# Fastest simultaneous clearing with zone pressures

**Student:** My polishing carrier has several pressure zones, and the copper arrives with a different thickness under each. I want every zone to clear at the same moment, as early as possible. Why not press each zone in proportion to its thickness?

**Lecturer:** Let us write down the premises and test that proposal against them. Number the zones $i=1,\dots,n$. Zone $i$ starts with copper thickness $h_i>0$ and has $x_i(t)$ left at time $t$. Its pressure $p_i$ obeys $0\le p_i\le p_{\max,i}$, with $p_{\max,i}>0$. While copper covers zone $i$, it thins at the rate

$$-\frac{dx_i}{dt}=\sum_j K_{ij}\,p_j .$$

The influence matrix $K$ is constant in time and invertible. The rate law holds for a covered zone whether or not the other zones have cleared.

**Student:** So an off-diagonal entry $K_{ij}$ says how much pressure in zone $j$ polishes zone $i$?

**Lecturer:** Yes, and that is crosstalk. Now hold the pressures constant. As long as all zones are covered, integration gives

$$x(t)=h-t\,Kp .$$

Simultaneous clearing at time $T>0$ means $x(T)=0$, so $T\,Kp=h$. Multiply by $K^{-1}$ and divide by $T$:

$$p=\frac{q}{T},\qquad q=K^{-1}h .$$

The entry $q_i$ is a pressure multiplied by a time. I will call it the pressure dose of zone $i$.

**Student:** You assumed that every zone stays covered until $T$. Could one of them run out earlier?

**Lecturer:** Insert the solution. Since $Kp=h/T$, the remaining thickness is

$$x_i(t)=h_i\left(1-\frac{t}{T}\right),$$

which is positive for $t<T$ and zero at $t=T$. The assumption is therefore satisfied.

## Which clearing times are allowed

**Student:** Then I can choose $T$ as I like and read off the pressures.

**Lecturer:** The pressures must also respect their bounds. Take the lower one first. Because $T>0$, the condition $q_i/T\ge 0$ is the same as $q_i\ge 0$. A negative entry of $q$ stays negative after division by any positive $T$, so polishing for longer does not repair it.

**Student:** And the upper bound?

**Lecturer:** The condition $q_i/T\le p_{\max,i}$ is the same as $T\ge q_i/p_{\max,i}$. It must hold for every zone, so $T$ must be at least the largest of these ratios. Together, constant pressures that clear all zones at time $T$ exist if and only if

$$q_i\ge 0\ \text{ for all } i\qquad\text{and}\qquad T\ge T_{\min}=\max_i\frac{q_i}{p_{\max,i}} .$$

Since $h\neq 0$ and $K$ is invertible, $q\neq 0$. With no negative entry, $q$ then has at least one positive entry, and $T_{\min}>0$. The fastest recipe is $p_i=q_i/T_{\min}$. Any zone that attains the maximum runs at its pressure limit.

**Student:** That is the best constant recipe. I can program the pressures in time. Surely pressing hard early and easing off later could beat it?

**Lecturer:** Let $p_j(t)$ be any integrable pressures within the same bounds, and suppose all zones stay covered until they clear together at $T$. Integrate the rate law from $0$ to $T$:

$$h_i=\sum_j K_{ij}\int_0^T p_j(t)\,dt .$$

The vector of integrated pressures solves $K(\cdot)=h$. Since $K$ is invertible, that solution is unique:

$$\int_0^T p_i(t)\,dt=q_i .$$

The integrand lies between $0$ and $p_{\max,i}$, so $0\le q_i\le p_{\max,i}T$. These are the two conditions we already had. Programmed pressures cannot rescue a negative $q_i$, and they cannot go below $T_{\min}$.

**Student:** So what does programming leave me free to change?

**Lecturer:** The distribution of each dose over time, but not its total. At $T=T_{\min}$ a zone that attains the maximum has no such freedom: its average pressure equals its upper limit, so it must sit at that limit for almost all times.

## Two zones with crosstalk

**Student:** Give me the matrix for a centre zone C and an edge zone E.

**Lecturer:** Let $c$ be the crosstalk fraction, with $0<c<1/2$. My convention is that each zone feels the fraction $1-c$ of its own pressure plus the fraction $c$ of its neighbour's. The removal rate is $\kappa$ times this felt pressure, with the same $\kappa>0$ in both zones:

$$K=\kappa\begin{pmatrix}1-c & c\\ c & 1-c\end{pmatrix},$$

with the order (C, E). Each row sums to $\kappa$, so equal pressures give equal rates.

**Student:** The determinant is $\kappa^2[(1-c)^2-c^2]=\kappa^2(1-2c)$. Why exclude $c=1/2$?

**Lecturer:** At $c=1/2$ both zones feel the mean of the two pressures. Their rates are then equal for every setting, and films of unequal thickness cannot clear together. For $c<1/2$ the determinant is positive, and the inverse is

$$K^{-1}=\frac{1}{\kappa(1-2c)}\begin{pmatrix}1-c & -c\\ -c & 1-c\end{pmatrix}.$$

Applying it to the thicknesses gives

$$q_C=\frac{(1-c)h_C-c\,h_E}{\kappa(1-2c)},\qquad q_E=\frac{(1-c)h_E-c\,h_C}{\kappa(1-2c)} .$$

**Student:** My film is thicker at the edge, $h_E>h_C$. Can a dose still turn negative?

**Lecturer:** The edge dose cannot. Since $h_C<h_E$, its numerator exceeds $(1-c)h_E-c\,h_E=(1-2c)h_E$, which is positive. The centre dose is non-negative precisely when

$$\frac{h_E}{h_C}\le\frac{1-c}{c} .$$

**Student:** I don't see why there should be a limit. I could simply turn the centre zone off.

**Lecturer:** That is the limiting case. With $p_C=0$ the centre still thins at $\kappa c\,p_E$, while the edge thins at $\kappa(1-c)p_E$. The edge is then faster by the factor $(1-c)/c$. Raising $p_C$ from zero, at fixed $p_E$, brings this ratio down:

$$\frac{d}{dp_C}\,\frac{(1-c)p_E+c\,p_C}{c\,p_E+(1-c)p_C}=-\frac{(1-2c)\,p_E}{[c\,p_E+(1-c)p_C]^2}<0 .$$

A larger thickness ratio would require a negative centre pressure.

**Student:** Suppose both zones have the same pressure limit $P$. Which one sets the time?

**Lecturer:** Subtract the doses. The numerators differ by $(1-c)(h_E-h_C)+c(h_E-h_C)=h_E-h_C$, so

$$q_E-q_C=\frac{h_E-h_C}{\kappa(1-2c)}>0 .$$

The edge sets the time. Provided the thickness ratio is within its bound,

$$T_{\min}=\frac{(1-c)h_E-c\,h_C}{\kappa(1-2c)P} .$$

**Student:** That has to be wrong. The centre thickness enters with a minus sign, so adding copper in the centre would make the wafer clear sooner.

**Lecturer:** It does, while $h_C$ remains below $h_E$. Differentiate at fixed $h_E$:

$$\frac{\partial T_{\min}}{\partial h_C}=-\frac{c}{\kappa(1-2c)P}<0 .$$

A thicker centre needs a larger centre dose. Through crosstalk, that dose removes more copper from the edge, so the edge needs less dose of its own. The edge runs at its limit $P$, and a smaller edge dose means a shorter time.

## The cost of clearing together

**Student:** Then why hold the centre back at all? I could run both zones at $P$.

**Lecturer:** Both rates would then be $\kappa P$. The centre would clear at $h_C/(\kappa P)$ and the edge at $h_E/(\kappa P)$. The centre would be overpolished for the time

$$\Delta t_{\text{full}}=\frac{h_E-h_C}{\kappa P} .$$

**Student:** But the edge would finish earlier than in your recipe?

**Lecturer:** Yes. Put the difference over a common denominator:

$$T_{\min}-\frac{h_E}{\kappa P}=\frac{(1-c)h_E-c\,h_C-(1-2c)h_E}{\kappa(1-2c)P}=\frac{c\,(h_E-h_C)}{\kappa(1-2c)P} .$$

This is the price of simultaneity. Divided by the overpolish time it removes, it becomes

$$\frac{T_{\min}-h_E/(\kappa P)}{\Delta t_{\text{full}}}=\frac{c}{1-2c},$$

which depends on neither the thicknesses nor the removal coefficient. So $T_{\min}$ is the shortest time for clearing together; it is not the shortest time in which the last copper can disappear.

**Student:** Now return to my first proposal, with pressures proportional to thickness. It looks like a fair compromise.

**Lecturer:** Set $p_E=P$ and $p_C=P\,h_C/h_E$. Dividing each thickness by its rate gives the clearing times

$$t_C=\frac{h_C h_E}{\kappa P\,[(1-c)h_C+c\,h_E]},\qquad t_E=\frac{h_E^2}{\kappa P\,[(1-c)h_E+c\,h_C]} .$$

Over the common denominator, the terms containing $(1-c)h_C h_E$ cancel, leaving

$$t_E-t_C=\frac{h_E}{\kappa P}\,\frac{c\,(h_E^2-h_C^2)}{[(1-c)h_C+c\,h_E]\,[(1-c)h_E+c\,h_C]}>0 .$$

The centre clears first. Crosstalk from the more strongly pressed edge adds to the centre rate, and your proposal does not subtract that contribution. At $c=0$ the gap vanishes, and the proposal agrees with $p=q/T$.

## Edge-thick copper in numbers

**Student:** Let me see it for one wafer.

**Lecturer:** Take a model copper film, 800 nm thick in the centre zone and 1000 nm thick in the edge zone. The crosstalk is 10 percent in the convention above, and each zone is limited to 20 kPa. I assume a removal coefficient $\kappa$ of 0.5 nm/(s kPa), so the times below belong to this model.

**Student:** First the sign test. The thickness ratio is 1.25, and the bound $(1-c)/c$ is 9.00. The ratio is below the bound, so both doses are positive.

**Lecturer:** The doses are 1550 kPa s for the centre and 2050 kPa s for the edge. Dividing each by the pressure limit gives 77.50 s and 102.50 s. The larger value is $T_{\min}$. Here are the three recipes we discussed:

| Recipe | Centre pressure (kPa) | Edge pressure (kPa) | Centre clears (s) | Edge clears (s) | Gap (s) |
|---|---:|---:|---:|---:|---:|
| Both at the limit | 20.00 | 20.00 | 80.00 | 100.00 | 20.00 |
| Proportional to thickness | 16.00 | 20.00 | 97.56 | 102.04 | 4.48 |
| Dose recipe, $p=q/T_{\min}$ | 15.12 | 20.00 | 102.50 | 102.50 | 0 |

**Student:** So compared with full pressure everywhere, I wait 2.50 s longer for the edge and avoid 20.00 s of overpolish in the centre.

**Lecturer:** Yes, and the ratio of those two times is $c/(1-2c)$, here 0.125. For this film and these limits, the fastest simultaneous clearing takes 102.50 s, with 15.12 kPa in the centre and 20.00 kPa at the edge.

Clearing time is plotted here for each zone against the centre pressure, with the edge held at 20 kPa and the thicknesses, crosstalk and $\kappa$ of this wafer. The curves cross at the dose recipe. To the right of the crossing the centre clears first, and the gap widens from the proportional recipe to full pressure at the right-hand end, although the edge itself clears sooner.

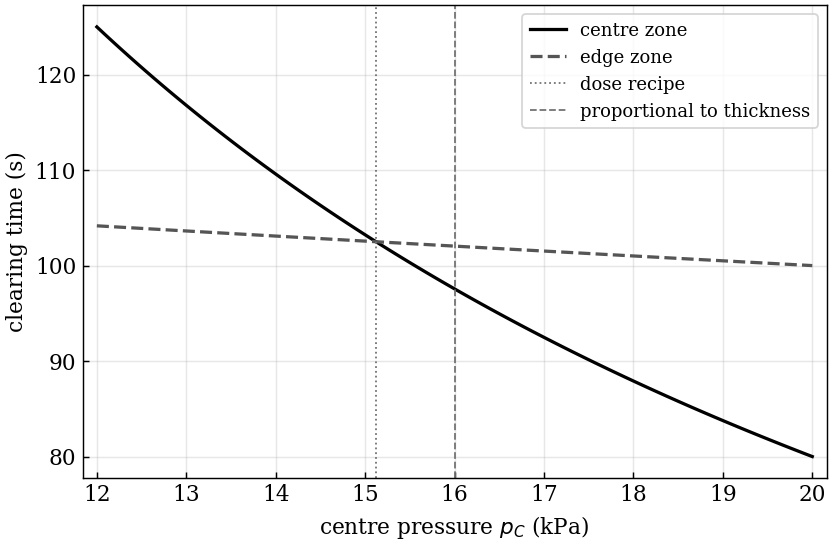

